# Depth of a gold-catalysed via in silicon: the linear-parabolic law

A gold film covers the bottom of a straight via in silicon and sinks as the silicon beneath it dissolves in H₂O₂/HF. The depth $L(t)$ obeys

$$\frac{L}{k}+\frac{L^2}{2D}=\frac{n V_m c_0}{z}\,t .$$

You will derive this twice: first from a steady concentration profile, then from an integral of the time-dependent diffusion equation. At each stop, cover the lines below and write down your prediction.

## Setup and conventions

The depth $L$ runs from the via mouth to the upper face of the gold, with $L(0)=0$. The coordinate $y$ starts at the gold and points towards the mouth, so the mouth lies at $y=L(t)$. The oxidant concentration is $c(y,t)$, in moles per volume, and $D$ is its diffusion coefficient.

Both routes share these premises:

1. The walls are straight and inert, the gold has constant thickness and fills the cross-section, and $c$ is uniform across it.
2. The stirred bath holds the mouth at $c=c_0$.
3. The gold reduces the oxidant at the rate $k\,c(0,t)$ per area, where $k$ is a constant with the unit of velocity.
4. Each oxidant molecule injects $n$ holes, and each silicon atom removed consumes $z$ holes. No hole is lost, and neither HF supply nor product removal limits the etching.
5. Reaction does not change the liquid volume. Bath liquid fills the space opened by the sinking gold and moves as a plug.
6. $D$, $k$, $z$ and the molar volume $V_m$ of silicon are constant.

For hydrogen peroxide $n=2$:

$$\mathrm{H_2O_2+2H^+\rightarrow 2H_2O+2h^+}.$$

For the worked example, tetravalent dissolution is assumed, so $z$ = 4:

$$\mathrm{Si+6HF+4h^+\rightarrow H_2SiF_6+4H^+}.$$

**Predict:** one mole of oxidant reacts. What volume of silicon disappears?

It supplies $n$ moles of holes, which remove $n/z$ moles of silicon, of volume $nV_m/z$. If $J$ is the molar oxidant flux into the gold, the etch speed is therefore

$$\frac{dL}{dt}=\nu J,\qquad \nu=\frac{nV_m}{z}. \tag{1}$$

The product $\varepsilon=\nu c_0$ is a pure number. It is the volume of silicon removed by the oxidant contained in one unit volume of bath.

**Predict:** the gold sinks at speed $dL/dt$. How fast does the liquid in the via move relative to the gold?

By premise 5 the liquid descends at the same speed, so it is at rest relative to the gold. In the coordinate $y$ there is no drift term, and the transport problem is

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial y^2},\qquad
D\frac{\partial c}{\partial y}\Big|_{0}=k\,c(0,t)=J,\qquad c(L,t)=c_0. \tag{2}$$

## Route A: steady profile and two resistances

Assume that at each depth the profile has the steady form belonging to that depth. Then $\partial c/\partial t$ is dropped in (2), and $\partial^2c/\partial y^2=0$.

**Predict:** what shape does $c(y)$ take, and which two conditions fix it?

It is a straight line. Let its value at the gold be $c_s$. The mouth condition gives the slope $(c_0-c_s)/L$, and the condition at the gold gives

$$D\,\frac{c_0-c_s}{L}=k c_s
\quad\Longrightarrow\quad
c_s=\frac{c_0}{1+kL/D}.$$

The flux is

$$J=kc_s=\frac{c_0}{\dfrac1k+\dfrac LD}. \tag{3}$$

The denominator is a sum of two resistances in series: $1/k$ for the reaction and $L/D$ for diffusion through the via.

Insert (3) into (1) and separate the variables:

$$\left(\frac1k+\frac LD\right)dL=\varepsilon\,dt .$$

**Predict:** where will the factor $1/2$ in the law come from?

It comes from integrating a resistance that grows in proportion to depth:

$$\int_0^L\left(\frac1k+\frac{L'}{D}\right)dL'=\frac Lk+\frac{L^2}{2D}=\varepsilon t. \tag{4}$$

Since $\varepsilon=nV_mc_0/z$, this is the stated law.

## Route B: a moment of the full diffusion equation

This route keeps $\partial c/\partial t$ and assumes no profile. It weights the diffusion equation so that the unknown flux at the mouth drops out.

**Predict:** which linear weight vanishes at the mouth?

Take $L-y$. Two integrations by parts give

$$\int_0^L(L-y)\,D\frac{\partial^2c}{\partial y^2}\,dy
=D\,[c_0-c(0,t)]-DL\frac{\partial c}{\partial y}\Big|_0 .$$

From (1) and (2), $D\,\partial c/\partial y|_0=\dot L/\nu$ and $c(0,t)=\dot L/(\nu k)$, where the dot is a time derivative. Hence

$$\int_0^L(L-y)\frac{\partial c}{\partial t}\,dy
=Dc_0-\frac{D\dot L}{\nu k}-\frac{L\dot L}{\nu}. \tag{5}$$

Now define

$$M(t)=\int_0^L(L-y)\,c\,dy,\qquad N(t)=\int_0^L c\,dy .$$

**Predict:** when you differentiate $M$, does the moving upper limit contribute?

It does not, because the weight vanishes there. The weight itself changes with time, however, and this leaves

$$\dot M=\dot L N+\int_0^L(L-y)\frac{\partial c}{\partial t}\,dy .$$

Use this to replace the left side of (5), multiply by $\nu/D$, and integrate from time zero, when $L=M=0$:

$$\varepsilon t=\frac Lk+\frac{L^2}{2D}+\frac{\nu}{D}\left[M-P\right],\qquad P=\int_0^t \dot L N\,dt'. \tag{6}$$

The first two terms have appeared without a steady profile. It remains to bound the bracket.

The maximum principle gives $0\le c\le c_0$ for a solution that starts from bath liquid. A positive maximum cannot sit at the gold, because the slope $kc/D$ there is positive and $c$ rises away from it. A negative minimum cannot sit there either, because $c$ would fall away from it. The mouth is fixed at $c_0$.

It follows that $\dot L=\nu kc(0,t)\ge0$, and

$$0\le M\le c_0\int_0^L(L-y)\,dy=\frac{c_0L^2}{2},\qquad
0\le P\le c_0\int_0^t L\dot L\,dt'=\frac{c_0L^2}{2}.$$

The difference $M-P$ therefore has magnitude at most $c_0L^2/2$, and (6) becomes

$$\left|\,\varepsilon t-\frac Lk-\frac{L^2}{2D}\right|\le \varepsilon\,\frac{L^2}{2D}. \tag{7}$$

As $\varepsilon\to0$ at fixed $\varepsilon t$, $k$ and $D$, the depth stays bounded and the right side vanishes. The linear-parabolic law is thus the leading-order result for small $\varepsilon$. Dividing (7) by $\varepsilon$ shows that the time to reach a given depth differs from the law's time by at most $L^2/(2D)$.

### A test of the parabolic term

For $k\to\infty$ the gold holds $c(0,t)=0$, and problem (2) has the solution

$$c=c_0\frac{\operatorname{erf}\!\big(y/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda},\qquad
L=2\lambda\sqrt{Dt},\qquad \sqrt\pi\,\lambda\operatorname{erf}\lambda=\varepsilon .$$

The last relation is (1) with the flux $D\,\partial c/\partial y|_0$. The law gives $L^2=2D\varepsilon t$ in this limit, hence $\lambda=\sqrt{\varepsilon/2}$. For the value of $\varepsilon$ in the example below, the equation for $\lambda$ gives 0.054800 and the law gives 0.054772.

## Reading the law

Solving the quadratic for its positive root gives

$$L(t)=\frac Dk\left[\sqrt{1+\frac{2k^2\varepsilon t}{D}}-1\right]. \tag{8}$$

At early times $L\simeq\varepsilon kt$, which is reaction control. At late times $L\simeq\sqrt{2D\varepsilon t}$, which is diffusion control.

**Predict:** at which depth has the etch speed fallen to half its initial value?

The resistances $1/k$ and $L/D$ must be equal, so $L=D/k$. The logarithmic slope of the depth curve is

$$\frac{d\ln L}{d\ln t}=\frac{1+kL/(2D)}{1+kL/D},$$

which equals $3/4$ at $L=D/k$, midway between the linear value 1 and the parabolic value $1/2$. This depth marks the crossover. The two terms of the integrated law become equal later, at $L=2D/k$, because the parabolic term averages the diffusion resistance over the whole depth.

### Worked example

Consider a model via with $c_0$ = 1000 mol/m³ and these assumed parameters: $V_m$ = 12 cm³/mol, $D$ = 10⁻⁹ m²/s and $k$ = 2 × 10⁻⁵ m/s. With $n=2$ and $z=4$, $\varepsilon$ = 0.00600, the crossover depth is 50 µm, and the initial speed is 120 nm/s.

| Depth (µm) | Time from (4) (s) | Speed at that depth (nm/s) |
|---:|---:|---:|
| 10 | 91.7 | 100 |
| 50 | 625 | 60 |
| 150 | 3125 | 30 |

For the deepest entry, (7) limits the error in time from the steady profile to 11.2 s.

Time $t$ is varied in the plot of the depth (8) and its two limiting forms, with $D$ = 10⁻⁹ m²/s, $k$ = 2 × 10⁻⁵ m/s and $\varepsilon$ = 0.00600 held fixed. The depth first follows the line for reaction control, bends gradually through the crossover depth $D/k$, and approaches the line for diffusion control from below.

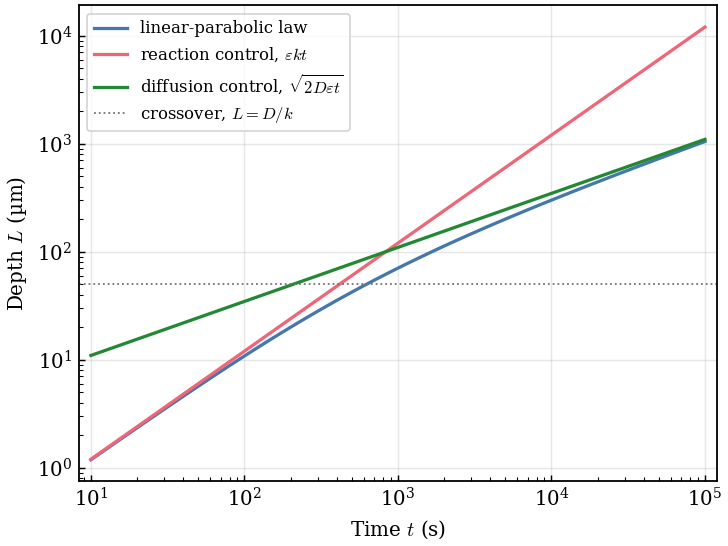

**Try it:** you know the initial speed $v_0$ and the depth $L_{1/2}$ at which the speed has halved. Which combination gives $D$ without $k$?

Since $v_0=\varepsilon k$ and $L_{1/2}=D/k$, their product is $\varepsilon D$, so $D=v_0L_{1/2}/\varepsilon$.

## What each route assumes

**Both routes** use premises 1–6: one-dimensional transport, a fixed mouth concentration, first-order reduction, complete use of the holes, liquid at rest relative to the gold, and constant coefficients.

**Route A** adds the assumption that the profile is steady at every depth. Given that assumption, (4) follows for any $\varepsilon$, but the route supplies no estimate of the error the assumption causes.

**Route B** replaces the steady profile by the time-dependent equation, a smooth solution, and a via that starts at zero depth with bath liquid. It needs small $\varepsilon$ in the last step, where the bracket in (6) is dropped, and (7) bounds the resulting error.